# Cluster multipoles and the Hall vector of a non-collinear antiferromagnet

## 1. Premises and conventions

- Magnetic order with $\mathbf k=0$: every unit cell carries the same moments $\mathbf m_i$. No field is applied.
- Spin-orbit coupling is present, so a lattice operation turns positions and moments together.
- Current: $j_i=\sigma_{ij}E_j$. The antisymmetric part defines the Hall vector $\mathbf G$ by $\sigma^A_{ij}=\varepsilon_{ijk}G_k$, so $\mathbf j^A=\mathbf E\times\mathbf G$.
- Spherical harmonics carry the Condon–Shortley phase. With $f_{pq}(\mathbf r)=\sqrt{4\pi/(2p+1)}\;r^pY^*_{pq}$, the cluster multipole is
$$M_{pq}=\sum_i \mathbf m_i\cdot\nabla f_{pq}(\mathbf R_i).$$
- In-plane vectors are written as $v_+=v_x+iv_y$ and $v_-=v_x-iv_y$. For positions, $w=x+iy$.

**Structure model, assumed for Mn$_3$Ge.** Space group $P6_3/mmc$, point group $D_{6h}$. Six magnetic atoms surround an inversion centre on the $6_3$ axis:

- upper triangle: height $+c/4$, in-plane vectors $\mathbf s_i$ of length $s$ at angles $\theta_i=\theta_0+2\pi i/3$, $i=0,1,2$;
- lower triangle: height $-c/4$, in-plane vectors $-\mathbf s_i$.

The $x$ axis is a lattice vector and $\theta_0=\pi/2$; the symbol is kept to track phases. Inversion partners are assumed to carry equal moments, so $\mathbf m_i$ belongs to the line $\pm\mathbf s_i$.

## 2. How the quantities transform

**Multipoles.** A proper rotation $R$ gives the new state $\mathbf m'(R\mathbf r)=R\,\mathbf m(\mathbf r)$. Then
$$M'_{pq}=\sum_i (R\mathbf m_i)\cdot(\nabla f_{pq})(R\mathbf R_i)=\sum_i\mathbf m_i\cdot\nabla\,(f_{pq}\circ R)(\mathbf R_i).$$
$f_{pq}\circ R$ is a combination of the $f_{pq'}$ with the same $p$. Hence $M_{pq}$ rotates as a rank-$p$ tensor.

Inversion moves $\mathbf R_i$ to $-\mathbf R_i$ and keeps the axial $\mathbf m_i$. Since $\nabla f_{pq}$ has parity $(-1)^{p-1}$, odd $p$ is even under inversion (label $g$). Time reversal reverses every $\mathbf m_i$, so every $M_{pq}$ is odd under it.

**Hall vector.** $\sigma_{ij}$ is a polar tensor of rank 2, so $\mathbf G$ is an axial vector. Onsager's relation $\sigma_{ij}(-\mathbf m)=\sigma_{ji}(\mathbf m)$ makes $\mathbf G$ odd under time reversal. The net moment $\mathbf M=\sum_i\mathbf m_i$ is also axial and time-odd. So $\mathbf G$, $\mathbf M$ and the dipole $M_{1q}$ follow one representation $D_V$.

**Screws and glides.** An operation $\{g|\boldsymbol\tau\}$ carries the atoms on line $i$ to atoms on the line $g(\pm\mathbf s_i)$, up to lattice vectors. The moments depend on the line alone. Therefore use the twelve points $(\pm\mathbf s_i,\pm c/4)$, give all four points of line $i$ the moment $\mathbf m_i$, and weight each point by $1/2$. This cluster has the full symmetry $D_{6h}$, and each atom counts once.

## 3. The selection rule

Let a $g$-type order parameter $\eta$ belong to a real irrep $\Gamma$ of $D_{6h}$ or $O_h$. Let $\mathbf V$ stand for $\mathbf G$ or $\mathbf M$. Symmetry requires $\mathbf V(g\eta)=g\mathbf V(\eta)$.

Assume that $\mathbf V$ can be expanded about $\eta=0$. Time reversal removes even orders:
$$\mathbf V=A\eta+O(\eta^3),\qquad A\,D_\Gamma(g)=D_V(g)\,A .$$

- **$\Gamma$ not in $D_V$:** Schur's lemma gives $A=0$.
- **$\Gamma$ in $D_V$:** the map of $\Gamma$ onto its copy in $D_V$ satisfies the condition, so $A\neq0$ is allowed.

So *a compensated order permits a Hall vector and a weak moment at first order if and only if its irrep, read from its multipole, also occurs in the dipole.*

**Beyond first order.** Let $H$ be the group of all operations, with or without time reversal, that leave the state unchanged. Symmetry permits $\mathbf V\neq0$ if and only if $H$ leaves some nonzero time-odd axial vector fixed.

- A shared irrep suffices. The kernel of $A\ne0$ is an invariant subspace of the irreducible $\Gamma$, hence zero. So $A\eta\neq0$, and $H$ fixes it.
- An unshared irrep does not by itself forbid $\mathbf V$ at third order. Such cases need a check of $H$, made below.

## 4. Octupoles of the triangular states

Under $C_{6z}$ a component of index $q$ acquires a phase of angle $\pm q\pi/3$. Under $C_{2x}$ the $q=0$ component of odd $p$ changes sign. This gives:

| $\lvert q\rvert$ | irrep of $D_{6h}$, $p=3$ | occurs in dipole $p=1$ |
|---|---|---|
| 0 | $A_{2g}$ | yes ($z$) |
| 1 | $E_{1g}$ | yes ($x,y$) |
| 2 | $E_{2g}$ | no |
| 3 | $B_{1g}+B_{2g}$ | no |

Take in-plane moments of length $m$. Two compensated families are
$$\text{inverse: } m_{+,i}=m\,e^{i(\gamma-\theta_i)},\qquad \text{direct: } m_{+,i}=m\,e^{i(\gamma+\theta_i)} .$$
Both have $\sum_i m_{+,i}=0$, so $M_{1q}=0$. Inversion symmetry removes $p=2$. The first candidate is $p=3$.

The needed functions are
$$f_{31}=-\tfrac{\sqrt3}{4}\,w^*(4z^2-ww^*),\qquad f_{33}=-\tfrac{\sqrt5}{4}\,w^{*3}.$$
For in-plane $\mathbf m$ the chain rule gives $\mathbf m\cdot\nabla f=m_+\,\partial_wf+m_-\,\partial_{w^*}f$. Thus
$$\mathbf m\cdot\nabla f_{31}=-\tfrac{\sqrt3}{4}\left[-w^{*2}m_+ +(4z^2-2ww^*)\,m_-\right],\qquad
\mathbf m\cdot\nabla f_{33}=-\tfrac{3\sqrt5}{4}\,w^{*2}m_- .$$
On all points of line $i$, $w^{*2}=s^2e^{-2i\theta_i}$. The sum over the triangle of $e^{in\theta_i}$ is $3e^{in\theta_0}$ if 3 divides $n$, and zero otherwise.

**Inverse state.**
- The term $w^{*2}m_+$ has phase $e^{i(\gamma-3\theta_i)}=e^{i(\gamma-3\theta_0)}$ and adds up.
- The term in $m_-$ has $e^{i\theta_i}$ and cancels, whatever the height $c/4$.
- In $M_{33}$, $w^{*2}m_-$ has $e^{-i\theta_i}$ and cancels.

With total weight 6,
$$M_{31}=\tfrac{3\sqrt3}{2}\,m s^2e^{i(\gamma-3\theta_0)},\qquad M_{33}=0 .$$

**Direct state.** Now $w^{*2}m_+$ has $e^{-i\theta_i}$, and the term in $m_-$ of $M_{31}$ also has $e^{-i\theta_i}$. Both cancel. But $w^{*2}m_-$ has $e^{-3i\theta_i}$:
$$M_{31}=0,\qquad M_{33}=-\tfrac{9\sqrt5}{2}\,m s^2e^{-i(\gamma+3\theta_0)} .$$

For both states, $M_{30}$ and $M_{3,\pm2}$ vanish: the in-plane gradients of their functions are odd in $z$, and points at $\pm c/4$ have equal moments.

**Conclusion.**
- Inverse state: $E_{1g}$ octupole, shared with the dipole. Hall vector and weak moment are permitted.
- Direct state: $B_{1g}+B_{2g}$, not shared. Check of $H$: $C_{3z}$ is a symmetry and removes $G_x,G_y$. $C_{2z}$ reverses in-plane moments and time reversal restores them, so $C_{2z}\mathcal T$ is a symmetry. It reverses $G_z$. Hence $\mathbf G=\mathbf M=0$ to all orders.

## 5. Direction of the Hall vector

For the inverse state, $C_{2z}\mathcal T$ again gives $G_z=0$. In the plane, $M_{31}^*$ transforms as $V_+$. The general first-order form is $G_+=\lambda M_{31}^*+\mu M_{31}$.

- $C_{6z}$ multiplies $G_+$ and $M_{31}^*$ by $e^{i\pi/3}$, but $M_{31}$ by $e^{-i\pi/3}$. So $\mu=0$.
- $C_{2x}$ replaces $G_+$ and $M_{31}$ by their complex conjugates. So $\lambda$ is real.

$$G_+=\lambda M_{31}^*\ \propto\ e^{i(3\theta_0-\gamma)} .$$
Turning all spins by $+\delta$ raises $\gamma$ by $\delta$ and turns $\mathbf G$ by $-\delta$.

Symmetry does not fix the size of $\lambda$. Without spin-orbit coupling it is zero: time reversal followed by a spin rotation by $\pi$ about $z$ restores the coplanar state, yet reverses $\mathbf G$.

## 6. The weak moment in a spin model

Assume, per triangle, unit vectors at in-plane angles $\varphi_i$ with
$$E=J\sum_{i<j}\cos(\varphi_i-\varphi_j)+D\sum_i\sin(\varphi_{i+1}-\varphi_i)-K\sum_i\cos^2(\varphi_i-\theta_i),$$
where $J,D,K>0$ and $i+1$ is taken modulo 3. The terms are exchange, Dzyaloshinskii–Moriya coupling and a radial easy axis.

**Which state.** Before canting, the inverse state has $E=-\tfrac32J-\tfrac{3\sqrt3}{2}D-\tfrac32K$. The lowest direct state has $-\tfrac32J+\tfrac{3\sqrt3}{2}D-3K$. The inverse state is lower if $D>K/(2\sqrt3)$.

**Canting.** Set $\varphi_i=\gamma-\theta_i+\delta_i$ with $\sum_i\delta_i=0$. To second order in $\delta$:

- exchange adds $\tfrac J2\left|\sum_i\delta_ie^{-i\theta_i}\right|^2=\tfrac34J\sum_i\delta_i^2$;
- the $D$ term adds $\tfrac{\sqrt3}{4}D\sum_i(\delta_{i+1}-\delta_i)^2=\tfrac{3\sqrt3}{4}D\sum_i\delta_i^2$, and its linear part sums to zero;
- anisotropy adds, to first order in $K$, $K\sum_i\delta_i\sin(2\gamma-4\theta_i)$.

Because $3\theta_i$ equals $3\theta_0$ modulo $2\pi$, $\sin(2\gamma-4\theta_i)=-\sin(\theta_i+3\theta_0-2\gamma)$. These three values sum to zero, so the constraint exerts no force. Setting the derivative to zero:
$$\delta_i=\frac{2K}{3(J+\sqrt3D)}\sin(\theta_i+3\theta_0-2\gamma).$$

**Moment.** Per triangle, $\sum_im_{+,i}=i\,m\,e^{i\gamma}\sum_i\delta_ie^{-i\theta_i}$. Writing the sine as exponentials, one of its two terms survives the sum, and
$$\sum_i\delta_ie^{-i\theta_i}=-\,\frac{iK}{J+\sqrt3D}\,e^{i(3\theta_0-2\gamma)} .$$
For the six atoms of the cell,
$$M_+=\frac{2mK}{J+\sqrt3D}\,e^{i(3\theta_0-\gamma)}=\frac{4K}{3\sqrt3\,(J+\sqrt3D)\,s^2}\,M_{31}^* .$$
The weak moment is linear in the octupole with a real factor, as the selection rule demands. Here $M_{31}$ is the value before canting.

## 7. The same rule in a cubic crystal

In $O_h$ the dipole is $T_{1g}$. The rank-3 characters for $E,\,8C_3,\,3C_2,\,6C_4,\,6C_2'$ are $7,1,-1,-1,-1$, which is the sum of those of $A_2$, $T_1$ and $T_2$. Thus octupoles split into $A_{2g}+T_{1g}+T_{2g}$, and $T_{1g}$ alone is shared.

Assume for Mn$_3$Ir a cubic model with atoms at $\pm d\hat{\mathbf x},\pm d\hat{\mathbf y},\pm d\hat{\mathbf z}$ and equal moments on opposite sites. Test functions are $t_x=\tfrac12x(2x^2-3y^2-3z^2)$ for $T_1$ and $u_x=x(y^2-z^2)$ for $T_2$, plus cyclic partners.

| moment on $\pm d\hat{\mathbf x}$ (others cyclic) | $\sum\mathbf m\cdot\nabla t_x$ | $\sum\mathbf m\cdot\nabla u_x$ | class |
|---|---|---|---|
| $m(-2,1,1)/\sqrt6$ | $-3\sqrt6\,md^2$ | 0 | $T_{1g}$ |
| $m(0,1,-1)/\sqrt2$ | 0 | $-2\sqrt2\,md^2$ | $T_{2g}$ |

Cyclic symmetry makes the three components equal, so both octupoles point along $[111]$. The first state permits $\mathbf G\parallel[111]$. For the others, check $H$:

- **$T_{2g}$ along $[111]$:** $C_3$ about $[111]$ leaves $\mathbf G\parallel[111]$ at most. $C_2$ about $[1\bar10]$ leaves $u_x+u_y+u_z$ unchanged but reverses $[111]$. So $\mathbf G=0$.
- **$A_{2g}$ (function $xyz$):** $C_{2x},C_{2y},C_{2z}$ preserve the order and together remove every component of $\mathbf G$.

The direction matters for $T_{2g}$: the vector with components $\eta_x(\eta_y^2-\eta_z^2)$ and cyclic partners transforms as $T_{1g}$. It vanishes along $[111]$ but can be nonzero for a general $\eta$, which then permits $\mathbf G$ at third order.

## 8. Numerical illustration: model of Mn$_3$Ge

All parameters are assumed: lattice constant $a=$ 5.3 Å with ideal kagome triangles of side $a/2$, $m=$ 2.5 $\mu_B$, $J=$ 20 meV, $D=$ 1 meV, $K=$ 0.1 meV. The moment of atom 0, before canting, points at $\varphi_0=$ 20° from $x$, so $\gamma=\theta_0+\varphi_0$.

1. Distance from the axis: $s=a/(2\sqrt3)=$ 1.53 Å.
2. Dipole before canting: zero. Octupole: $|M_{31}|=\tfrac{3\sqrt3}{2}ms^2=$ 15.2 $\mu_B$ Å$^2$.
3. Chirality: $K/(2\sqrt3)=$ 0.0289 meV is below $D$, so the inverse state is the lower one.
4. Weak moment: $2mK/(J+\sqrt3D)=$ 0.0230 $\mu_B$ per six atoms.
5. Its direction: $3\theta_0-\gamma=2\theta_0-\varphi_0=$ 160° from $x$.

The Hall vector lies on the same axis, parallel or antiparallel according to the sign of $\lambda$. Hence $\sigma^A_{xy}=G_z=0$, while a field along $z$ drives an in-plane Hall current perpendicular to the weak moment.

The plot below shows the direction of the weak moment, to first order in $K$, as all spins are turned together, with $\theta_0=\pi/2$ held fixed. The moment of atom 0 before canting is drawn for comparison: the weak moment turns by the same angle in the opposite sense. The two directions coincide at $\varphi_0=\theta_0$, where the moment of atom 0 is radial.

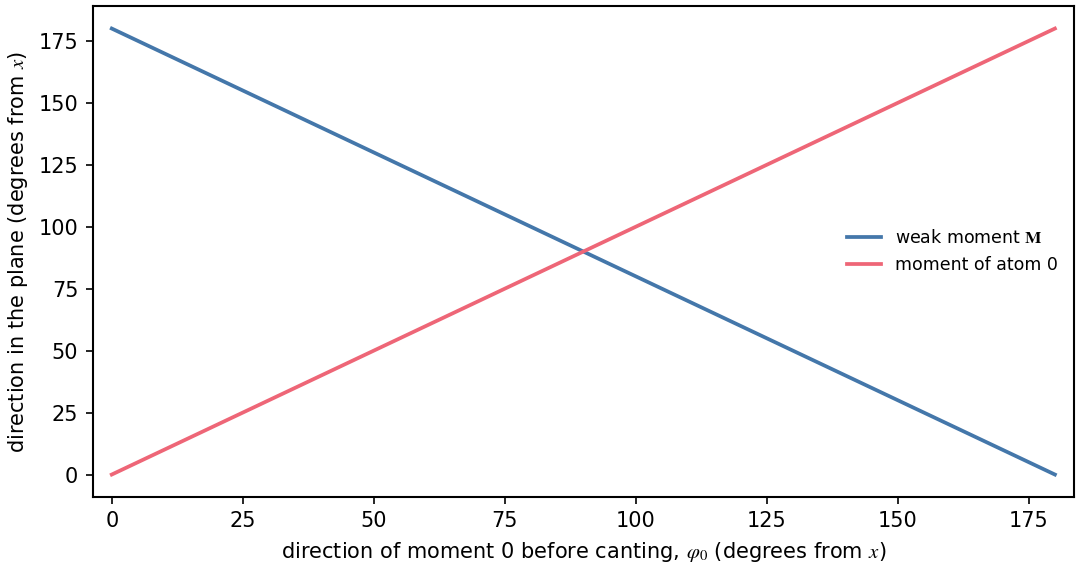

